# Incorporated fraction on a vicinal surface with desorption

**The statement.** Al adatoms arrive uniformly on terraces of width $L$ between straight, parallel steps. With $D$ the diffusion coefficient normal to the steps, $\tau$ the mean time to desorption and $\lambda=\sqrt{D\tau}$, the fraction of arriving adatoms that the steps incorporate is

$$\eta=\frac{2\lambda}{L}\tanh\frac{L}{2\lambda}=\frac{\tanh z}{z},\qquad z=\frac{L}{2\lambda}.$$

**"Flux".** $F$ counts Al adatoms delivered per unit area and time, not precursor molecules. Precursor that leaves the surface undecomposed is outside $F$ and outside $\eta$. Arsenic is taken to be available wherever an Al adatom reaches a step, so that arrival there means incorporation.

**"Perfectly absorbing".** An adatom that reaches a step from either side is captured at once and does not return. The adatom density $n$ per unit area is therefore zero at both terrace edges.

**"Diffusion length".** The convention for $D$ is $\langle \Delta x^2\rangle=2Dt$ for free motion along $x$, the direction normal to the steps. Averaged over an exponential lifetime, this gives

$$\int_0^\infty \frac{e^{-t/\tau}}{\tau}\,2Dt\,dt=2D\tau=2\lambda^2 .$$

Thus $\lambda$ is not the root-mean-square displacement before desorption, which is $\sqrt2\,\lambda$. It is the decay length in the density equation below.

## First derivation: balance of the adatom density

**Why one coordinate is enough.** Flux and steps are uniform along the step direction, and so is the density. Put $x=0$ at mid-terrace. In the steady state, arrival, desorption and diffusion balance:

$$D\,n''-\frac{n}{\tau}+F=0,\qquad n(\pm L/2)=0 .$$

**Solving it.** A constant particular solution is $n=F\tau$. The homogeneous equation $n''=n/\lambda^2$ has solutions $\cosh(x/\lambda)$ and $\sinh(x/\lambda)$. The equal edge conditions remove the odd one and fix the coefficient of the even one:

$$n(x)=F\tau\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right].$$

**Why there is no second solution.** The difference $w$ of two solutions obeys $w''=w/\lambda^2$ and vanishes at the edges. Multiplying by $w$ and integrating by parts gives $\int (w'^2+w^2/\lambda^2)\,dx=0$, hence $w=0$.

**The sign and the factor 2.** The diffusion current towards positive $x$ is $-Dn'$. At the right edge it is

$$-D\,n'(L/2)=\frac{DF\tau}{\lambda}\tanh\frac{L}{2\lambda}=F\lambda\tanh\frac{L}{2\lambda}.$$

The left edge receives the same amount by symmetry. Per unit length of step, a terrace therefore delivers $2F\lambda\tanh(L/2\lambda)$ to its two edges, while $FL$ arrives on it. The quotient is $\eta$.

**One terrace, two edges; one step, two terraces.** In a train of equal terraces each step collects one edge current from the terrace on its left and one from the terrace on its right. Its total intake is again $2F\lambda\tanh(L/2\lambda)=\eta FL$. The factor 2 is thus the same whether one counts per terrace or per step.

**A check through the loss.** The desorbing current per unit length of step is

$$\frac1\tau\int_{-L/2}^{L/2}n\,dx=FL-2F\lambda\tanh\frac{L}{2\lambda}.$$

Added to the captured current it restores $FL$, so no adatom is unaccounted for.

## Second derivation: the fate of one adatom

**The question changed.** Instead of a stationary density, follow one adatom from its landing at $t=0$. Two things can end its walk: capture at a step, or desorption. First leave desorption out and find the probability $S(t)$ that no step has captured it by time $t$.

**The walk.** The landing position is uniform, so the probability density $P(x,t)$ starts from $P(x,0)=1/L$ and obeys

$$\frac{\partial P}{\partial t}=D\frac{\partial^2P}{\partial x^2},\qquad P(\pm L/2,t)=0 .$$

The even modes that vanish at the edges are $\cos k_mx$ with $k_m=(2m+1)\pi/L$ and $m=0,1,2,\dots$ Odd modes have no overlap with the even initial density. Projection gives the coefficients

$$a_m=\frac2L\int_{-L/2}^{L/2}\frac{\cos k_mx}{L}\,dx=\frac{4(-1)^m}{L^2k_m}.$$

Each mode decays as $e^{-Dk_m^2t}$ and integrates over the terrace to $2(-1)^m/k_m$. Hence

$$S(t)=\sum_{m=0}^{\infty}\frac{8}{L^2k_m^2}\,e^{-Dk_m^2t}.$$

**The jump at the edges.** The initial density $1/L$ does not vanish at $x=\pm L/2$, whereas every mode does. This does no harm: the modes are complete in the mean-square sense, and $S$ is an overlap with a constant, for which that convergence suffices. At $t=0$ the sum is $(8/\pi^2)\sum(2m+1)^{-2}=1$, as it must be.

**Adding desorption.** Let the desorption time be independent of the walk, with probability density $e^{-t/\tau}/\tau$. The adatom desorbs if no step has captured it when that time comes:

$$1-\eta=\int_0^\infty\frac{e^{-t/\tau}}{\tau}S(t)\,dt=\sum_{m=0}^{\infty}\frac{8}{L^2k_m^2}\,\frac{1}{1+\lambda^2k_m^2}.$$

All terms are positive, which permits the exchange of sum and integral. Subtracting from $1=\sum 8/(L^2k_m^2)$ and using $L=2\lambda z$ gives

$$\eta=\sum_{m=0}^{\infty}\frac{8\lambda^2}{L^2(1+\lambda^2k_m^2)}=\sum_{m=0}^{\infty}\frac{8}{4z^2+(2m+1)^2\pi^2}.$$

**Where the hyperbolic tangent comes from.** Euler's product for the hyperbolic cosine is

$$\cosh z=\prod_{m=0}^{\infty}\left[1+\frac{4z^2}{(2m+1)^2\pi^2}\right].$$

Take the logarithm and differentiate. The differentiated series converges uniformly on every bounded interval of real $z$, so it may be taken term by term:

$$\tanh z=\sum_{m=0}^{\infty}\frac{8z}{4z^2+(2m+1)^2\pi^2}.$$

Division by $z$ gives $\eta=\tanh z/z$, the first result again.

## Comments on a very long desorption time

**"Long" compared with what?** With the time an adatom needs to find a step. Call that random time $\theta$ in the absence of desorption. Its mean follows from $S$ and $\sum(2m+1)^{-4}=\pi^4/96$:

$$\langle\theta\rangle=\int_0^\infty S\,dt=\frac{8L^2}{\pi^4D}\sum_{m=0}^{\infty}\frac{1}{(2m+1)^4}=\frac{L^2}{12D}.$$

Similarly, $\sum(2m+1)^{-6}=\pi^6/960$ gives

$$\langle\theta^2\rangle=2\int_0^\infty tS\,dt=\frac{L^4}{60D^2}.$$

**A loss with bounds.** Desorption comes before capture with probability $1-e^{-\theta/\tau}$ for given $\theta$. For $s\ge0$ one has $s-s^2/2\le1-e^{-s}\le s$. Setting $s=\theta/\tau$ and averaging yields

$$\frac{L^2}{12\lambda^2}\left(1-\frac{L^2}{10\lambda^2}\right)\le1-\eta\le\frac{L^2}{12\lambda^2}.$$

The upper bound is the ratio $\langle\theta\rangle/\tau$. The two bounds approach each other in relative terms as $L/\lambda\to0$, so the leading loss is proportional to $L^2$ and inversely proportional to $D\tau$.

**Numbers for a model of Al on AlAs(001).** Take a terrace width of 50 nm, an assumed $D$ of 10⁻¹⁰ cm² s⁻¹ and an assumed $\tau$ of 100 s. The results below belong to this model.

| Quantity | Value |
|---|---|
| diffusion length $\lambda$ | 1000 nm |
| mean capture time $\langle\theta\rangle$ | 0.0208 s |
| incorporated fraction $\eta$ | 0.999792 |
| desorbed fraction $1-\eta$ | 2.08 × 10⁻⁴ |
| upper bound $L^2/(12\lambda^2)$ | 2.08 × 10⁻⁴ |

With the same $D$ and $\tau$, the desorbed fraction reaches 0.01 at a terrace width of 349 nm, found from $\tanh z/z=1-$0.01 and $L=2\lambda z$.

**Does the density diverge with $\tau$?** The prefactor $F\tau$ does, but the bracket in $n(x)$ shrinks at the same rate. Expanding both hyperbolic cosines to second order gives

$$\lim_{\tau\to\infty}n(x)=\frac{F}{2D}\left(\frac{L^2}{4}-x^2\right).$$

The steps drain the terrace, and the density at mid-terrace tends to $FL^2/(8D)$.

**Which adatoms are lost?** Let $G(x,x')$ be the mean time per unit length that an adatom landed at $x'$ spends at $x$. The density is $n(x)=F\int G(x,x')\,dx'$, and the desorption probability from $x'$ is $\tau^{-1}\int G(x,x')\,dx$. The operator $-D\,d^2/dx^2+1/\tau$ with zero edge values is self-adjoint, so $G$ is symmetric. An adatom landed at $x$ therefore desorbs with probability $n(x)/(F\tau)$. At mid-terrace this is $1-1/\cosh z$, which tends to $L^2/(8\lambda^2)$ for small $L/\lambda$: $3/2$ times the terrace average.

**The opposite limit.** For $L/\lambda\to\infty$ the hyperbolic tangent tends to 1 and $\eta L\to2\lambda$. Each edge then collects the equivalent of a strip of width $\lambda$.

The two limiting lines cross at $L=2\lambda$, where the full result lies below both, at $\eta=$ 0.762. Plotted on logarithmic axes is $\eta$ against $L/\lambda$, the only parameter it depends on, together with complete incorporation and the wide-terrace limit $2\lambda/L$. The full curve follows the first line on narrow terraces and the second on wide ones.

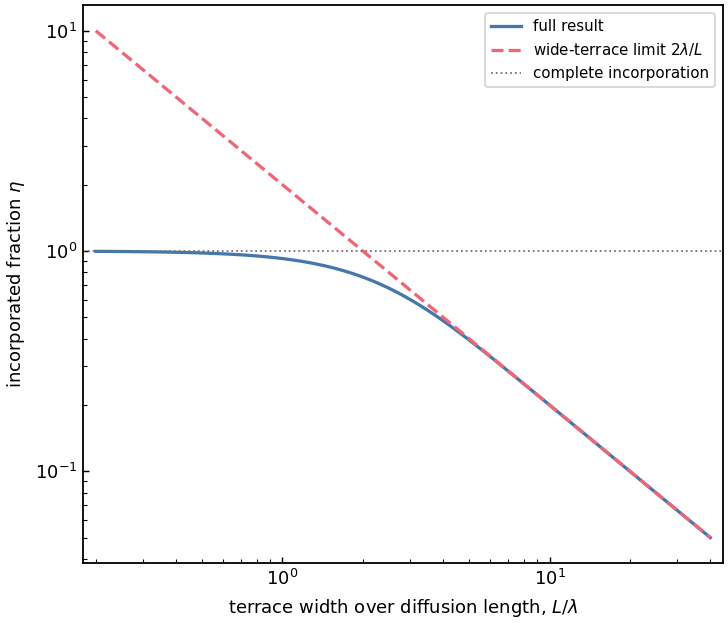

## What each route assumes

**Shared premises.** Both routes take steps that stay at rest during an adatom's stay, diffusion with constant $D$, landing uniform over the terrace, and capture without return from either side. Adatoms do not meet to form islands, and they desorb at the same rate $1/\tau$ everywhere on the terrace.

**The density route.** It also assumes a constant flux and a stationary density. It needs no history of individual adatoms, and it extends directly to steps that emit adatoms. If the edge density is $n_s$ instead of zero, put $u=n-n_s$. Then

$$D\,u''-\frac{u}{\tau}+\left(F-\frac{n_s}{\tau}\right)=0,\qquad u(\pm L/2)=0,$$

which is the earlier problem with a reduced source. The net incorporated fraction becomes

$$\eta_{\rm net}=\left(1-\frac{n_s}{F\tau}\right)\frac{2\lambda}{L}\tanh\frac{L}{2\lambda}.$$

The stated result is the case $n_s=0$.

**The single-adatom route.** It assumes adatoms that move independently and a desorption time independent of the path. It needs no stationary density: $\eta$ is the capture probability of each landed adatom, so a spatially uniform flux may vary in time if every adatom is followed to its end. For another distribution $g(t)$ of desorption times, the loss is $\int_0^\infty g(t)S(t)\,dt$. The exponential choice of $g$ turns this integral into the series that sums to the hyperbolic tangent.